# Size extensivity: truncated vibrational configuration interaction against vibrational coupled cluster

The ground-state energy of $M$ identical molecules that do not interact is $M$ times that of one molecule. An approximate method is called **size extensive** here if the energies it computes obey the same rule.

We apply this test to two methods for the vibrational Schrödinger equation. Vibrational configuration interaction (VCI) writes the wavefunction as a linear combination of basis states. Vibrational coupled cluster (VCC) writes it as an exponential operator acting on one basis state. With both truncated at two-mode excitations, we show that VCC passes the test and VCI fails it, and we identify the term responsible.

## 1. Premises and conventions

**Premise 1: independent molecules.** The molecules $j=1,\dots,M$ are identical and are distinguished by their fixed, distant positions. Translation and rotation are left out. The molecules do not interact, so the Hamiltonian is

$$\hat H=\sum_{j=1}^{M}\hat h_j , \tag{1}$$

where $\hat h_j$ acts on the vibrational coordinates of molecule $j$. Operators that belong to different molecules commute.

**Premise 2: two modes, with two functions each.** A *mode* is one vibrational coordinate. Each molecule has two modes, A and B. Each mode is described by two orthonormal functions, called *modals*: a lower one $|0\rangle$ and an upper one $|1\rangle$. One molecule therefore has four basis states $|n_An_B\rangle$, and $M$ molecules have $4^M$ product states.

**Premise 3: the coupling changes both modes together.** In the order $|00\rangle,|11\rangle,|10\rangle,|01\rangle$, the Hamiltonian of one molecule is the real matrix

$$\hat h=\begin{pmatrix}0&K&0&0\\K&\Delta&0&0\\0&0&D_A&J\\0&0&J&D_B\end{pmatrix}. \tag{2}$$

The two-mode excitation $|11\rangle$ lies at $\Delta>0$ and is coupled to $|00\rangle$ by $K\neq0$. The one-mode excitations lie at $D_A$ and $D_B$ and are coupled to each other by $J$. We require both eigenvalues of their $2\times2$ block to be positive.

We call a molecule *even* in the states $|00\rangle$ and $|11\rangle$, and *odd* in $|10\rangle$ and $|01\rangle$. The matrix (2) has no element between an even and an odd state.

**Conventions.** The *reference state* $|\Phi\rangle$ has every molecule in $|00\rangle$. The zero in the first diagonal element of (2) makes $\langle\Phi|\hat H|\Phi\rangle=0$. Each ground-state energy below is thus a *correlation energy*, meaning an energy measured from that of the reference state.

The *excitation level* of a basis state is the number of modes in $|1\rangle$, counted over all molecules together. The labels VCI[2] and VCC[2] mean that the unknowns of the method belong to excitations of level 2 or less. We write $|j\rangle$ for the state with molecule $j$ in $|11\rangle$ and all the others in $|00\rangle$.

## 2. The full solution

We first solve the problem in the whole space of $4^M$ states, to have an energy against which to judge both methods.

For one molecule, the even block of (2) has the characteristic equation

$$\varepsilon(\varepsilon-\Delta)=K^2 . \tag{3}$$

The product of its two roots is $-K^2$, so one root is negative and the other positive. The odd block has positive eigenvalues by Premise 3. The negative root is therefore the ground-state energy of the molecule, and from here on $\varepsilon$ denotes that root.

Write the eigenvector, without normalising it, as $|00\rangle+t|11\rangle$. The first row of the eigenvalue equation reads $Kt=\varepsilon$. Hence

$$\varepsilon=\frac{\Delta-\sqrt{\Delta^2+4{K}^2}}{2},\qquad t=\frac{\varepsilon}{K}. \tag{4}$$

By (1), a product of one-molecule eigenstates is an eigenstate of $\hat H$, and its energy is the sum of the one-molecule energies. These products span the whole space. The lowest one has every molecule in its ground state:

$$E_{\mathrm{full}}=M\varepsilon,\qquad |\Psi\rangle=\prod_{j=1}^{M}\big(|00\rangle+t|11\rangle\big)_j . \tag{5}$$

When the product is multiplied out, a term with $k$ molecules in $|11\rangle$ has the coefficient $t^k$ and the excitation level $2k$. The ground state thus contains levels up to $2M$, although no single molecule goes beyond level 2.

## 3. Truncated configuration interaction

VCI[2] minimises the energy expectation value over all linear combinations of basis states of level 0, 1 and 2. By the Rayleigh–Ritz theorem, the minimum is the lowest eigenvalue of the matrix of $\hat H$ among these states.

### Step 1: sort the states

The retained states are of four kinds.

| Kind of state | Level | Number | Odd molecules |
|---|---|---|---|
| Reference $\lvert\Phi\rangle$ | 0 | $1$ | none |
| One excited mode | 1 | $2M$ | one |
| Both modes of one molecule, $\lvert j\rangle$ | 2 | $M$ | none |
| One mode on each of two molecules | 2 | $2M(M-1)$ | two |

The last count is the number of pairs of molecules, $M(M-1)/2$, times four choices of modes. The total is $1+M+2M^2$ states.

Since $\hat H$ cannot turn an even molecule into an odd one, the matrix splits into blocks, each labelled by which molecules are odd.

In a block with one odd molecule, all the other molecules are in $|00\rangle$, because one of them in $|11\rangle$ would raise the level to 3. That block equals the odd block of (2), and its eigenvalues are positive. In a block with two odd molecules, the eigenvalues are sums of two such positive numbers. Any negative eigenvalue must therefore come from the remaining block, spanned by $|\Phi\rangle$ and the $M$ states $|j\rangle$.

### Step 2: write the eigenvalue equations

From (1) and (2), the matrix elements of this block are

$$\langle\Phi|\hat H|\Phi\rangle=0,\qquad\langle\Phi|\hat H|j\rangle=K,\qquad\langle j|\hat H|l\rangle=\Delta\,\delta_{jl}.$$

The element between $|j\rangle$ and $|l\rangle$ vanishes for $j\neq l$ because these states differ in two molecules, whereas each term of $\hat H$ acts on one.

For the trial state $c_0|\Phi\rangle+\sum_jc_j|j\rangle$, the eigenvalue equations are

$$K\sum_{j=1}^{M}c_j=Ec_0,\qquad Kc_0+\Delta c_j=Ec_j . \tag{6}$$

### Step 3: solve them

We seek $E<0$, so $E-\Delta$ is not zero. The second equation gives $c_j=Kc_0/(E-\Delta)$, the same for every molecule. The coefficient $c_0$ cannot vanish, since the whole vector would then vanish. Substituting $c_j$ into the first equation and dividing by $c_0$ gives

$$E(E-\Delta)=MK^2 . \tag{7}$$

This is (3) with $K$ replaced by $\sqrt M\,K$. Its negative root is the VCI[2] energy:

$$\boxed{E_{\mathrm{VCI}}=\frac{\Delta-\sqrt{\Delta^2+4MK^2}}{2}} \tag{8}$$

The number of molecules stands under the square root, whereas in (5) it multiplies the whole expression.

### Step 4: compare with the full solution

Multiply the numerator and denominator of (8) by $\Delta+\sqrt{\Delta^2+4MK^2}$, and treat (4) in the same way. The fraction of the correlation energy that VCI[2] recovers is then

$$f=\frac{E_{\mathrm{VCI}}}{M\varepsilon}=\frac{\Delta+\sqrt{\Delta^2+4{K}^2}}{\Delta+\sqrt{\Delta^2+4MK^2}} . \tag{9}$$

At $M=1$ the fraction equals 1. The denominator increases without bound as $M$ grows, so $f$ falls steadily towards zero. VCI[2] gives the energy $\varepsilon$ for one molecule and an energy above $M\varepsilon$ for every $M\ge2$. **It is not size extensive.**

To find the size at which a given fraction remains, put $E=fM\varepsilon$ into (7), divide by $M$ and eliminate $K^2$ with (3). This gives $f^2M\varepsilon^2-f\varepsilon\Delta=\varepsilon^2-\varepsilon\Delta$. With $\varepsilon=-|\varepsilon|$, and $M$ treated as continuous,

$$M=\frac{1+(1-f)\,\Delta/|\varepsilon|}{f^2}. \tag{10}$$

### Step 5: take the two limits

Define the crossover size $M_*=\frac{1}{4}(\Delta/K)^2$, so that (8) becomes

$$E_{\mathrm{VCI}}=\frac{\Delta}{2}\left(1-\sqrt{1+M/M_*}\right).$$

For $M<M_*$ the binomial series $\sqrt{1+x}=1+x/2-x^2/8+\dots$ converges. Applying it to (8) and to (4) gives

$$E_{\mathrm{VCI}}=-\frac{MK^2}{\Delta}+\frac{M^2K^4}{\Delta^3}+\dots,\qquad M\varepsilon=-\frac{MK^2}{\Delta}+\frac{MK^4}{\Delta^3}+\dots \tag{11}$$

The two agree at second order in $K$. Their difference begins with $M(M-1)K^4/\Delta^3$, which is proportional to the number of pairs of molecules. The error therefore has the form of a repulsion between molecules, although (1) contains no interaction.

For $M\gg M_*$, take the factor $M/M_*$ out of the square root:

$$E_{\mathrm{VCI}}=\frac{\Delta}{2}-|K|\sqrt M\,\sqrt{1+\frac{M_*}{M}}=-|K|\sqrt M+\frac{\Delta}{2}+O\big(M^{-1/2}\big). \tag{12}$$

In this limit the magnitude of the energy grows as $\sqrt M$, and the correlation energy per molecule tends to zero as $1/\sqrt M$.

## 4. Coupled cluster

### Step 1: define the method

For each mode, define the excitation operator $\hat\tau=|1\rangle\langle0|$. Its square is zero, and operators of different modes commute.

Let $\nu$ label the basis states of level 1 and 2, and let $\hat\tau_\nu$ be the operator, or product of two operators, that creates $|\nu\rangle$ from $|\Phi\rangle$. The VCC[2] wavefunction is

$$e^{\hat T}|\Phi\rangle,\qquad\hat T=\sum_\nu t_\nu\hat\tau_\nu .$$

The numbers $t_\nu$ are called *amplitudes*. There are $M+2M^2$ of them, as many as VCI[2] has coefficients once its normalisation is fixed.

Insert this wavefunction into the Schrödinger equation and multiply from the left by $e^{-\hat T}$. Projecting on the reference and on each $|\nu\rangle$ gives the equations that define the method:

$$E_{\mathrm{VCC}}=\langle\Phi|e^{-\hat T}\hat He^{\hat T}|\Phi\rangle,\qquad0=\langle\nu|e^{-\hat T}\hat He^{\hat T}|\Phi\rangle . \tag{13}$$

There is one condition for each amplitude.

### Step 2: factorise the exponential

Let $\hat X_j=\hat\tau_{jA}\hat\tau_{jB}$, which takes molecule $j$ from $|00\rangle$ to $|11\rangle$ and gives zero on its other three states. We try

$$\hat T=\sum_jt_j\hat X_j ,$$

with all other amplitudes zero. Step 4 verifies that this choice satisfies every condition in (13).

The $\hat X_j$ commute, so the exponential of their sum is the product of their exponentials. Since $\hat X_j^2=0$, each exponential series stops after its linear term:

$$e^{\pm\hat T}=\prod_je^{\pm t_j\hat X_j}=\prod_j\big(1\pm t_j\hat X_j\big). \tag{14}$$

### Step 3: transform the Hamiltonian

Consider one term $e^{-\hat T}\hat h_je^{\hat T}$. Every factor with $l\neq j$ commutes with $\hat h_j$ and cancels against its inverse. What remains is a sum of one-molecule operators:

$$e^{-\hat T}\hat He^{\hat T}=\sum_j\big(1-t_j\hat X_j\big)\,\hat h_j\,\big(1+t_j\hat X_j\big). \tag{15}$$

Apply the three factors of one term to $|00\rangle$, from right to left.

1. The first gives $|00\rangle+t_j|11\rangle$.
2. The matrix (2) turns this into $Kt_j|00\rangle+(K+\Delta t_j)|11\rangle$.
3. The last factor subtracts $t_j$ times the coefficient of $|00\rangle$ from the coefficient of $|11\rangle$, which becomes $K+\Delta t_j-Kt_j^2$.

Summing over the molecules,

$$e^{-\hat T}\hat He^{\hat T}|\Phi\rangle=\Big(K\sum_jt_j\Big)|\Phi\rangle+\sum_j\big(K+\Delta t_j-Kt_j^2\big)|j\rangle . \tag{16}$$

### Step 4: solve for the amplitudes

The right side of (16) contains no state with an odd molecule. The conditions (13) for one-mode excitations, and for two-mode excitations shared between molecules, are therefore satisfied. The conditions for the states $|j\rangle$ are

$$K+\Delta t_j-Kt_j^2=0 . \tag{17}$$

These are $M$ uncoupled copies of one equation, and $M$ does not appear in it. Multiplied by $K$, it becomes (3) with $Kt_j$ in place of $\varepsilon$, so its roots are those of (3) divided by $K$.

By (16), molecule $j$ contributes $Kt_j$ to the energy. For the ground state we take the root with the lower energy, $t_j=\varepsilon/K$. It equals $t$ of (4), so

$$\boxed{E_{\mathrm{VCC}}=MKt=M\,\frac{\Delta-\sqrt{\Delta^2+4{K}^2}}{2}} \tag{18}$$

This is $M$ times the result for one molecule. **VCC[2] is size extensive.** Moreover, (14) with $t_j=t$ turns $|\Phi\rangle$ into the product (5), so both the energy and the wavefunction equal the full solution.

The results (8) and (18) hold under Premises 1 to 3 for every $M\ge1$, with no condition on the size of $K/\Delta$.

### What each premise contributes

The cancellation in Step 3 used Premise 1 and the fact that $\hat T$ is a sum of one-molecule operators. For molecules with more modes or more modals, the transformed Hamiltonian is again a sum of one-molecule terms, each of which excites at most one molecule of $|\Phi\rangle$. The conditions for excitations shared between molecules are again met with zero amplitudes, and the others are $M$ copies of the one-molecule equations.

Size extensivity thus follows from Premise 1 and the exponential form. The agreement with the full solution used Premises 2 and 3 as well, under which one two-mode amplitude describes the ground state of a molecule completely.

## 5. The term that truncation removes

The two methods can be compared within a single equation. Write the full ground state with coefficient 1 for $|\Phi\rangle$, coefficient $c$ for each $|j\rangle$, and coefficient $d$ for each level-4 state with two molecules in $|11\rangle$.

Projecting the Schrödinger equation on $|\Phi\rangle$ gives $E=MKc$. The state $|j\rangle$ is coupled by $K$ to the reference and to the $M-1$ states in which a second molecule is also in $|11\rangle$. Projecting on $|j\rangle$ therefore gives

$$K+\Delta c+(M-1)Kd=Ec=MKc^2 . \tag{19}$$

**In VCI[2]**, the level-4 states are absent, so $d=0$. The factor $M$ on the right has nothing to cancel it. Multiplying the equation by $MK$ then reproduces (7).

**In VCC[2]**, the term $\hat T^2/2$ of the exponential supplies these states with $d=t^2$, while $c=t$. The term $(M-1)Kt^2$ on the left cancels all but one of the $M$ terms on the right, leaving (17). The exponential thus provides the level-4 coefficients as products of level-2 amplitudes, without any new unknown.

We can also measure how much of the full ground state the truncation discards. By (5), each molecule is independently in $|11\rangle$ with probability $t^2/(1+t^2)$. The mean excitation level is $\bar n=2Mt^2/(1+t^2)$, which grows in proportion to $M$ while the cutoff stays at 2.

The squared norm of (5) is $(1+t^2)^M$, and its terms of level 0 and 2 contribute $1+Mt^2$. The weight of the normalised ground state inside the VCI[2] space is therefore

$$W=\frac{1+Mt^2}{(1+t^2)^M}. \tag{20}$$

The denominator grows exponentially and the numerator linearly, so $W$ tends to zero for large $M$.

## 6. Numerical illustration: $M$ distant CO₂ molecules

### The model

We model each molecule of the process gas CO₂ as a linear O–C–O chain moving along its axis, with bending left out. The masses are given as $m_{\mathrm C}$ = 12 amu and $m_{\mathrm O}$ = 16 amu. Each bond is a harmonic spring with an assumed force constant $\kappa$ = 1600 N/m, and we assume no potential-energy coupling between the bonds. The numbers below are results of this model, not properties of real CO₂.

The two modes are the bond extensions $r_A=x_{\mathrm C}-x_1$ and $r_B=x_2-x_{\mathrm C}$. Here $x_1$, $x_{\mathrm C}$ and $x_2$ are the displacements of the first oxygen, the carbon and the second oxygen.

Let $p_A$ and $p_B$ be the momenta conjugate to the extensions. At zero total momentum, the chain rule gives the atomic momenta as $-p_A$, $p_A-p_B$ and $p_B$. Adding the three kinetic energies and the two spring energies gives

$$\hat h=\frac{p_A^2+p_B^2}{2\mu}+\frac{\kappa}{2}\big(r_A^2+r_B^2\big)-\frac{p_Ap_B}{m_{\mathrm C}}-\hbar\omega , \tag{21}$$

where $\mu=m_{\mathrm C}m_{\mathrm O}/(m_{\mathrm C}+m_{\mathrm O})$ and $\omega=\sqrt{\kappa/\mu}$. The constant $-\hbar\omega$ removes the zero-point energy of the two uncoupled oscillators, as our energy convention requires. The modes are coupled because both bonds share the carbon atom.

As modals we take the two lowest harmonic-oscillator states of each bond. Their momentum matrix elements are

$$\langle1|p|0\rangle=-\langle0|p|1\rangle=\mathrm i\sqrt{\mu\hbar\omega/2},$$

and the diagonal elements are zero. The coupling therefore changes both modes together, and (21) takes the form (2). With $\gamma=\mu/m_{\mathrm C}$,

$$\Delta=2\hbar\omega,\qquad K=-J=\frac{\gamma\hbar\omega}{2},\qquad D_A=D_B=\hbar\omega . \tag{22}$$

The odd block has the eigenvalues $\hbar\omega(1\pm\gamma/2)$. Both are positive because $\gamma<1$, so Premise 3 is satisfied.

### One molecule

We quote energies as wavenumbers, that is, divided by Planck's constant and the speed of light. The inputs give $\gamma$ = 0.571 and $\hbar\omega$ = 1990.0 cm⁻¹. Then $\Delta$ = 3980.1 cm⁻¹ and $K$ = 568.6 cm⁻¹.

Equation (4) gives $\varepsilon$ = -79.6 cm⁻¹ and $t$ = −0.140. The crossover size is $M_*=4/\gamma^2$ = 12.25. Since $K/\Delta=\gamma/4$, the masses fix $t$, $M_*$, $f$ and $W$ independently of the assumed force constant.

The effect of keeping two modals per mode can be separated out. The coordinates $(r_A\pm r_B)/\sqrt2$ split (21) into two independent oscillators of frequencies $\omega\sqrt{1\mp\gamma}$. Without any basis restriction, the ground-state energy of one molecule is therefore

$$\varepsilon_\infty=\frac{\hbar\omega}{2}\left(\sqrt{1-\gamma}+\sqrt{1+\gamma}-2\right),$$

which is -91.3 cm⁻¹. The two-modal basis retains the fraction $\varepsilon/\varepsilon_\infty$ = 0.872 of it. This fraction is the same for every $M$, because both total energies are proportional to $M$.

### Many molecules

The table follows from (8), (18), (9) and (20), all within the two-modal basis.

| $M$ | $E_{\mathrm{VCI}}$ (cm⁻¹) | $E_{\mathrm{VCC}}=E_{\mathrm{full}}$ (cm⁻¹) | Fraction $f$ | Weight $W$ |
|---|---|---|---|---|
| 1 | -79.6 | -79.6 | 1.000 | 1.000 |
| 2 | -156.3 | -159.3 | 0.981 | 0.9996 |
| 10 | -692.0 | -796.3 | 0.869 | 0.9850 |
| 100 | -4034.0 | -7963.3 | 0.507 | 0.4245 |
| 1000 | -16100.0 | -79633.1 | 0.202 | 7.548 × 10⁻⁸ |

For two molecules, subtracting the two one-molecule energies from the VCI[2] energy of the pair leaves a false repulsion of 2.95 cm⁻¹. The same subtraction with VCC[2] gives zero.

Setting $f=1/2$ in (10) gives $M$ = 103.96. From 104 molecules on, VCI[2] misses more than half of the correlation energy.

The two limits taken in Step 5 of Section 3 appear when the magnitudes of (8) and (18) are plotted against $M$ on logarithmic axes, with $\Delta$ = 3980.1 cm⁻¹ and $K$ = 568.6 cm⁻¹ held fixed. VCC[2] coincides with the full solution and is a straight line of slope 1. VCI[2] starts on that line at $M=1$, bends away around $M_*$ = 12.25, and approaches from below the line $|K|\sqrt M$ of slope 1/2, the leading term of (12).

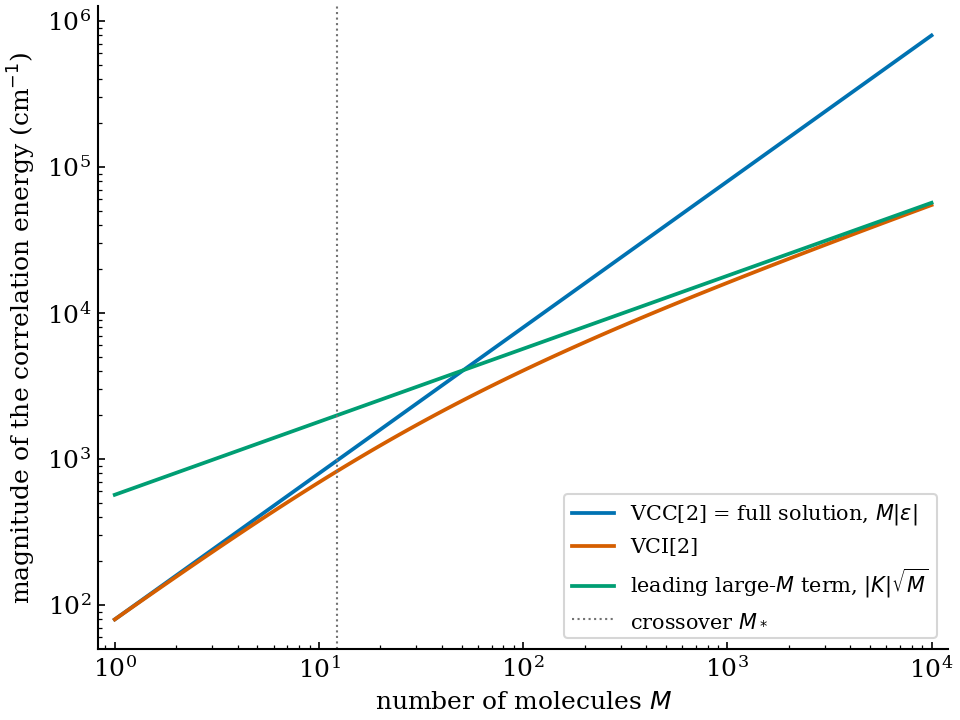

At $M$ = 1000, the mean excitation level of the ground state is $\bar n$ = 38.5, against the cutoff of 2. The large-$M$ form $-|K|\sqrt M+\Delta/2$ from (12) gives -15990.2 cm⁻¹, within one percent of the VCI[2] entry in the table. The correlation energy per molecule has shrunk to -16.1 cm⁻¹ in VCI[2], while VCC[2] keeps the one-molecule value of -79.6 cm⁻¹.